\section*{The harmonic assumption in the Kubo correlation function}

The Kubo-transformed position correlation function of a harmonic oscillator equals the classical one. We locate where this equality needs a parabolic potential, derive the first anharmonic correction, and evaluate it for a model of the infrared band of CO.

\subsection*{Steps that hold for any potential}

Let $H$ have levels $E_n$ and populations $p_n=e^{-\beta E_n}/Z$, with $\beta=1/k_BT$ and $Z=\mathrm{Tr}\,e^{-\beta H}$. With $B(t)=e^{iHt/\hbar}Be^{-iHt/\hbar}$, the standard correlation function is $C_{AB}(t)=\mathrm{Tr}[e^{-\beta H}AB(t)]/Z$, and its Kubo transform is
\begin{equation}
K_{AB}(t)=\frac{1}{\beta Z}\int_0^\beta d\lambda\,
\mathrm{Tr}\left[e^{-(\beta-\lambda)H}A\,e^{-\lambda H}B(t)\right].
\end{equation}
In the energy basis, $C_{AB}$ is a sum of terms $p_nA_{nj}B_{jn}e^{i\omega_{jn}t}$, where $\omega_{jn}=(E_j-E_n)/\hbar$. The $\lambda$ integral multiplies each term by $(1-e^{-\beta\hbar\omega_{jn}})/(\beta\hbar\omega_{jn})$, read as 1 at zero frequency:
\begin{equation}
K_{AB}(t)=\sum_{n,j}\frac{p_n-p_j}{\beta\hbar\omega_{jn}}\,A_{nj}B_{jn}\,e^{i\omega_{jn}t}.
\label{eq:lines}
\end{equation}
For Hermitian $A=B$ the weights are real and symmetric in $n$ and $j$, so $K_{AA}$ is real and even. The multiplier is a function of the line frequency, so the spectra, defined by $\tilde C(\Omega)=\int dt\,e^{-i\Omega t}C(t)$, obey
\begin{equation}
\tilde C_{AB}(\Omega)=\frac{\beta\hbar\Omega}{1-e^{-\beta\hbar\Omega}}\,\tilde K_{AB}(\Omega).
\label{eq:factor}
\end{equation}
The prefactor is the harmonic detailed-balance factor. Despite its name, we obtained it without choosing a potential.

\subsection*{Where the parabola enters}

Let $q$ be the displacement of a bond with reduced mass $m$. The potential $m\omega^2q^2/2$ supplies two facts: adjacent levels are $\hbar\omega$ apart, and $q$ changes $n$ by one, with $|q_{n+1,n}|^2=(n+1)q_0^2$ and $q_0^2=\hbar/2m\omega$. Equation~(\ref{eq:lines}) becomes
\begin{equation}
K_{qq}(t)=\frac{2q_0^2\cos\omega t}{\beta\hbar\omega}\sum_{n\ge0}(n+1)(p_n-p_{n+1})
=\frac{\cos\omega t}{\beta m\omega^2},
\end{equation}
because the sum telescopes to $\sum_np_n=1$. By equipartition this is the classical result. Inserting a classical spectrum for $\tilde K$ in Eq.~(\ref{eq:factor}) then gives the quantum spectrum, and this replacement is the step that rests on the parabola.

\subsection*{The first correction}

Take instead a Morse potential of depth $D$ with the same curvature:
\begin{equation}
V=D\left(1-e^{-aq}\right)^2,\qquad m\omega^2=2Da^2,\qquad
x\equiv a^2q_0^2=\frac{\hbar\omega}{4D}.
\end{equation}
We average over the bound, non-rotating molecule and work to first order in $x$. With $u=\beta\hbar\omega$, we assume $e^{-u}\ll x\ll1$ and set $p_0=1$.

The Morse levels $E_n=\hbar\omega[(n+\frac12)-x(n+\frac12)^2]$ give the fundamental and first overtone frequencies
\begin{equation}
\omega_{10}=\omega(1-2x),\qquad \omega_{20}=2\omega(1-3x).
\end{equation}
For the line strengths, expand the force in the equation of motion:
\begin{equation}
\ddot q+\omega^2q=\frac32\,a\omega^2q^2+O(a^2\omega^2q^3).
\label{eq:motion}
\end{equation}
Take its matrix element between states 2 and 0. To leading order the left side is $-3\omega^2q_{20}$, and on the right $(q^2)_{20}=\sqrt2\,q_0^2$. Hence $q_{20}=-aq_0^2/\sqrt2$ and $|q_{20}|^2=xq_0^2/2$. Each further quantum costs another factor $aq_0=\sqrt{x}$ in amplitude, so higher overtones have strengths of order $x^2$ or smaller.

The Thomas--Reiche--Kuhn sum rule, $\sum_j\omega_{j0}|q_{j0}|^2=\hbar/2m=\omega q_0^2$, now fixes the fundamental:
\begin{equation}
|q_{10}|^2\simeq\frac{1-x}{1-2x}\,q_0^2\simeq(1+x)\,q_0^2.
\end{equation}
Use the fluctuation $\delta q=q-\langle q\rangle$, which removes the constant term from Eq.~(\ref{eq:lines}). Each transition contributes $2|q_{j0}|^2\cos(\omega_{j0}t)/(\beta\hbar\omega_{j0})$, so
\begin{equation}
K_{\delta q\,\delta q}(t)\simeq\frac{1}{\beta m\omega^2}
\left[(1+3x)\cos\omega_{10}t+\frac{x}{4}\cos\omega_{20}t\right].
\label{eq:result}
\end{equation}
Planck's constant has entered through $x$.

For a dipole moment linear in $q$, Fermi's golden rule makes the net absorption proportional to $\Omega(1-e^{-\beta\hbar\Omega})\tilde C=\beta\hbar\Omega^2\tilde K$. Multiplying each weight by its squared frequency gives the fundamental a share $1-x$ of the integrated absorption and the overtone a share $x$.

\subsection*{Classical motion in the same well}

With the action $I$ in place of $\hbar(n+\frac12)$, the energy is $E=\omega I-\omega^2I^2/4D$. An orbit therefore has frequency $dE/dI\simeq\omega(1-E/2D)$. Its contribution to the correlation function is proportional to its squared amplitude, $Q^2=2E/m\omega^2$ at leading order. The weight $Ee^{-\beta E}$ has mean energy $2/\beta$, which centres the classical band at
\begin{equation}
\omega_{\rm cl}\simeq\omega\left(1-\frac{1}{\beta D}\right)=\omega\left(1-\frac{4x}{u}\right).
\end{equation}
Equation~(\ref{eq:motion}) also drives a second harmonic of amplitude $-aQ^2/4$. Averaging half its square with $\langle E^2\rangle=2/\beta^2$ gives an overtone weight $x/2u$ in place of the $x/4$ in Eq.~(\ref{eq:result}), and an absorption share $2x/u$.

The quantum red shift and overtone share thus both exceed their classical values by the factor $u/2$, the ratio of zero-point energy to $k_BT$. Equation~(\ref{eq:factor}) does not restore the missing shift: a smooth factor applied across a band of relative width of order $x$ moves its centre at order $x^2$.

\subsection*{Size for a model of CO}

Take masses of 12 and 16 amu and $T=300$ K. Assume a harmonic wavenumber $\omega/2\pi c=2200$ cm$^{-1}$ and a depth $D=11$ eV; the results belong to this model. Then $q_0=0.0334$~\AA, $x=0.00620$ and $u=10.6$. The ratio $x/e^{-u}=237$ satisfies our ground-state premise.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Harmonic & Classical Morse & Quantum Morse\\
\hline
Band centre (cm$^{-1}$) & 2200 & 2194.8 & 2172.7\\
Red shift (cm$^{-1}$) & 0 & 5.2 & 27.3\\
Overtone share (\%) & 0 & 0.12 & 0.62\\
\hline
\end{tabular}
\end{center}

Anharmonicity raises the fundamental's Kubo weight by 1.9\% and lowers its frequency by 1.2\%. A classical spectrum multiplied by the detailed-balance factor places the band 22.1 cm$^{-1}$ too high and makes the overtone share too small by a factor of 5.3.

The red shift of the fundamental is plotted against temperature for the same model, with $\omega/2\pi c=2200$ cm$^{-1}$ and $D=11$ eV, over a range in which $e^{-u}\ll x$ holds. The quantum shift stays at 27.3 cm$^{-1}$, whereas the classical shift is proportional to $T$ and smaller by the factor $u/2$. The gap between the lines, which widens on cooling, is the error in band position that the detailed-balance factor leaves uncorrected.

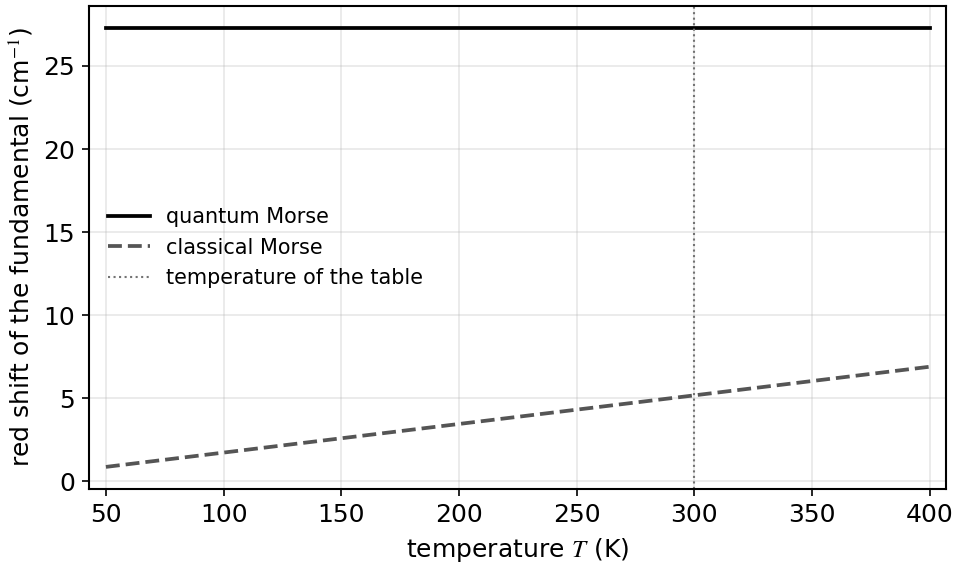

